\section*{Vacancy--interstitial recombination with a contact barrier: limits and scaling}

\subsection*{1. Two resistances in series}

Fix one self-interstitial in silicon and follow the vacancies around it. Let $u(r)$ be their density at separation $r$, divided by its value far away. The premises are:
\begin{itemize}
\item Both species diffuse isotropically and independently, so the separation diffuses with $D=D_I+D_V$.
\item The pair does not interact for $r>R$, the capture radius.
\item Other pairs are far away, and the flux is steady.
\item Annihilation follows a last inward jump of length $a$ and is irreversible.
\end{itemize}

\textbf{Predict:} how does the inward flux density depend on $r$?

The same number of partners crosses every sphere, so it falls as $1/r^2$. Per unit far density, the total flux is the recombination coefficient $k$, defined by a loss rate $kC_IC_V$ per volume:
\begin{equation}
k=4\pi r^2D\,\frac{du}{dr},\qquad u(r)=1-\frac{k}{4\pi Dr}.
\label{eq:flux}
\end{equation}

For the last jump, let $\Gamma$ be the rate of ordinary relative jumps in the inward direction, with $D=\Gamma a^2$. A layer of thickness $a$ holds $a\,u(R)$ partners per area, which gives a flux density $\Gamma a\,u(R)=Du(R)/a$. Let $G_b$ be the free energy of the contact saddle in excess of the ordinary jump barrier, and let $g=G_b/k_BT$. The excess multiplies the rate by $e^{-g}$:
\begin{equation}
k=4\pi R^2\,\frac{D}{a}\,e^{-g}\,u(R).
\label{eq:contact}
\end{equation}
Eliminating $u(R)$ between \eqref{eq:flux} and \eqref{eq:contact} gives
\begin{equation}
\frac1k=\frac{1}{4\pi RD}+\frac{a\,e^{g}}{4\pi R^2D},
\qquad
k=\frac{4\pi R(D_I+D_V)}{1+(a/R)\,e^{G_b/k_BT}} .
\label{eq:k}
\end{equation}
The first resistance belongs to the approach, the second to the last jump.

\subsection*{2. Dimensional analysis}

\textbf{Predict:} how many dimensionless groups can be formed from $k,R,a,D,G_b$ and $k_BT$?

Length, time and energy are three independent dimensions here, so six quantities leave three groups: $k/(RD)$, $a/R$ and $g$. Equation \eqref{eq:k} goes further, because the last two enter through one combination:
\begin{equation}
\frac{k}{k_D}=\frac{1}{1+x},\qquad k_D=4\pi RD,\qquad x=\frac aR\,e^{g}.
\label{eq:x}
\end{equation}
The number $x$ is the contact resistance divided by the approach resistance. From \eqref{eq:flux}, $u(R)=x/(1+x)$: the contact region is depleted for small $x$ and keeps nearly the far density for large $x$.

\subsection*{3. Small and large regimes}

Expanding \eqref{eq:x} at either end gives
\begin{align}
x\ll1:&\quad k=4\pi RD\,(1-x+\dots),\\
x\gg1:&\quad k=\frac{4\pi R^2D}{a}\,e^{-g}\left(1-\frac1x+\dots\right).
\end{align}
The first is diffusion-limited, the second barrier-limited.

\textbf{Barrier. Predict:} does $G_b=0$ give $k=k_D$?

It gives $k=k_D/(1+a/R)$, since the last jump has a resistance even without an excess barrier. The diffusion limit needs $a\,e^{g}\ll R$. For small $g$,
\begin{equation}
\frac{k}{k_D}=\frac{1}{1+a/R}\left[1-\frac{a/R}{1+a/R}\,g+\dots\right],
\label{eq:smallg}
\end{equation}
and for large $g$ the coefficient falls as $e^{-g}$, with relative correction $-(R/a)e^{-g}$.

\textbf{Temperature.} Hold $G_b>0$, $R$ and $a$ fixed. High temperature is then the small-$g$ case \eqref{eq:smallg}, and low temperature the large-$g$ case. With $\beta=1/k_BT$ and $dx/d\beta=G_bx$, the activation energy of $k$ exceeds that of $D$ by
\begin{equation}
-\frac{d\ln(k/D)}{d\beta}=G_b\,\frac{x}{1+x}.
\end{equation}
It tends to the full $G_b$ in the barrier-limited regime.

\textbf{Capture radius. Predict:} by what factor does $k$ grow when a small $R$ is doubled?

Define $R^*=a\,e^{g}$, so that $x=R^*/R$ and
\begin{equation}
k=4\pi D\,\frac{R^2}{R+R^*}.
\end{equation}
For $R\ll R^*$, $k=4\pi D(R^2/R^*)(1-R/R^*+\dots)$, and doubling $R$ gives a factor approaching four: the contact area counts. For $R\gg R^*$, $k=4\pi D(R-R^*+\dots)$, and the factor approaches two. In between, the local exponent is
\begin{equation}
\frac{d\ln k}{d\ln R}=1+\frac{x}{1+x}.
\end{equation}

\textbf{Jump length.} At fixed $D$, $k\to k_D$ as $a\to0$, with relative correction $-(a/R)e^{g}$. For large $a$, $k\propto1/a$, with relative correction $-(R/a)e^{-g}$.

\textbf{Diffusivities. Predict:} can faster diffusion turn a diffusion-limited pair into a barrier-limited one?

Not at fixed $a$, $R$ and $g$. Both resistances scale as $1/D$, so $x$ does not contain $D$. If $D_V\ll D_I$, the interstitial sets $k$ and the vacancy adds the relative correction $D_V/D_I$; the roles exchange for $D_V\gg D_I$.

\subsection*{4. Crossovers}

The two resistances are equal at $x=1$, where $k=k_D/2$. Solving for one parameter at a time gives
\begin{equation}
G_b^*=k_BT\ln\frac Ra,\quad
T^*=\frac{G_b}{k_B\ln(R/a)},\quad
R^*=a\,e^{g},\quad
a^*=R\,e^{-g}.
\end{equation}
The first two are positive for $R>a$ and $G_b>0$. If $R\le a$, then $x\ge1$ for every $G_b\ge0$, and raising the barrier from zero meets no crossover. Between the two diffusivities the crossover is $D_V=D_I$.

\subsection*{5. Numbers for irradiated silicon}

Take a model of electron-irradiated silicon at 300 K with an assumed barrier $G_b=$ 0.3 eV. Also assumed are $R=$ 0.5 nm, $a=$ 0.25 nm, $D_I=$ 10⁻⁹ cm$^2$/s and $D_V=$ 10⁻¹⁰ cm$^2$/s. The results below are the model's.

\textbf{Predict:} which resistance dominates?

Here $g=$ 11.6 and $x=$ 5.48 × 10⁴, so the last jump dominates. The coefficients are
\begin{itemize}
\item diffusion limit: $k_D=$ 6.91 × 10⁻¹⁶ cm$^3$/s;
\item with the barrier: $k=$ 1.26 × 10⁻²⁰ cm$^3$/s.
\end{itemize}
The barrier-limited formula without its correction overestimates $k$ by the fraction $1/x=$ 1.82 × 10⁻⁵.

Varying the barrier alone takes $x$ through the crossover at $x=1$ into the barrier-limited regime:

\begin{center}
\begin{tabular}{cccc}
$G_b$ (eV) & $x$ & $k/k_D$ & barrier-limited estimate $1/x$\\
\hline
0 & 0.500 & 0.667 & 2\\
0.02 & 1.08 & 0.480 & 0.923\\
0.1 & 23.9 & 0.0401 & 0.0418\\
0.3 & 5.48 × 10⁴ & 1.82 × 10⁻⁵ & 1.82 × 10⁻⁵
\end{tabular}
\end{center}

The crossover barrier is $G_b^*=$ 17.9 meV, well below the assumed one. At fixed $G_b$ the formal crossover temperature is $T^*=$ 5020 K, above the temperature of the setting.

How does the recombination coefficient pass from the diffusion limit to the barrier-limited law as $G_b$ grows? The plot shows $k/k_D$ against $G_b$, with $T=$ 300 K, $R=$ 0.5 nm and $a=$ 0.25 nm held fixed. The full result starts at 0.667, already below the diffusion limit, falls to one half at $G_b^*$ and then merges with the barrier-limited estimate $1/x$.

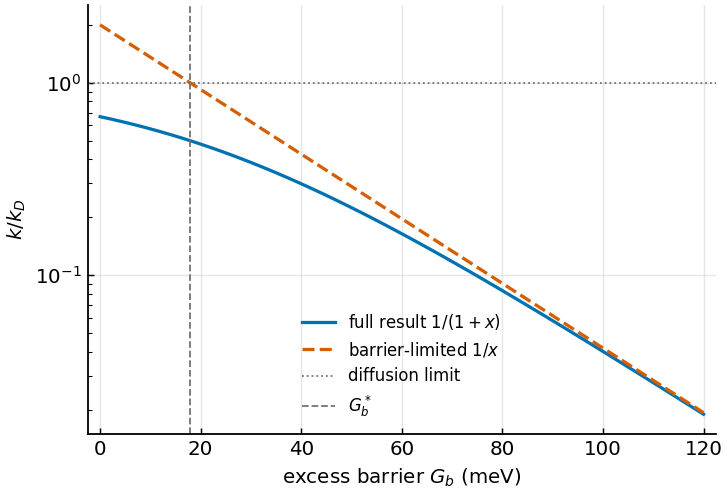

The crossover radius is $R^*=$ 27.4 $\mu$m. Let the concentration of each species be $C_0=$ 10¹⁵ cm$^{-3}$. A cube of edge $R^*$ then holds 2.06 × 10⁷ defects of each kind. A capture radius of that size would violate the premise of isolated pairs, so at this concentration the crossover in $R$ lies outside the model.

\textbf{Predict:} how does the barrier change the lifetime of the damage?

After the beam is switched off, let the two species be uniformly mixed with equal concentrations $C$, and let recombination be the sole loss. Then
\begin{equation}
\frac{dC}{dt}=-kC^2,\qquad C=\frac{C_0}{1+kC_0t},\qquad t_{1/2}=\frac{1}{kC_0}.
\end{equation}
The half-time is 7.93 × 10⁴ s, against 1.45 s in the diffusion limit. Their ratio is $1+x$.

\subsection*{6. Check yourself}

\textbf{Question.} In the barrier-limited regime, what increase of $G_b$ lowers $k$ tenfold at 300 K?

\textbf{Answer.} There $k\propto e^{-G_b/k_BT}$, so the increase is $k_BT\ln10=$ 59.5 meV. The same increase lengthens the half-time tenfold.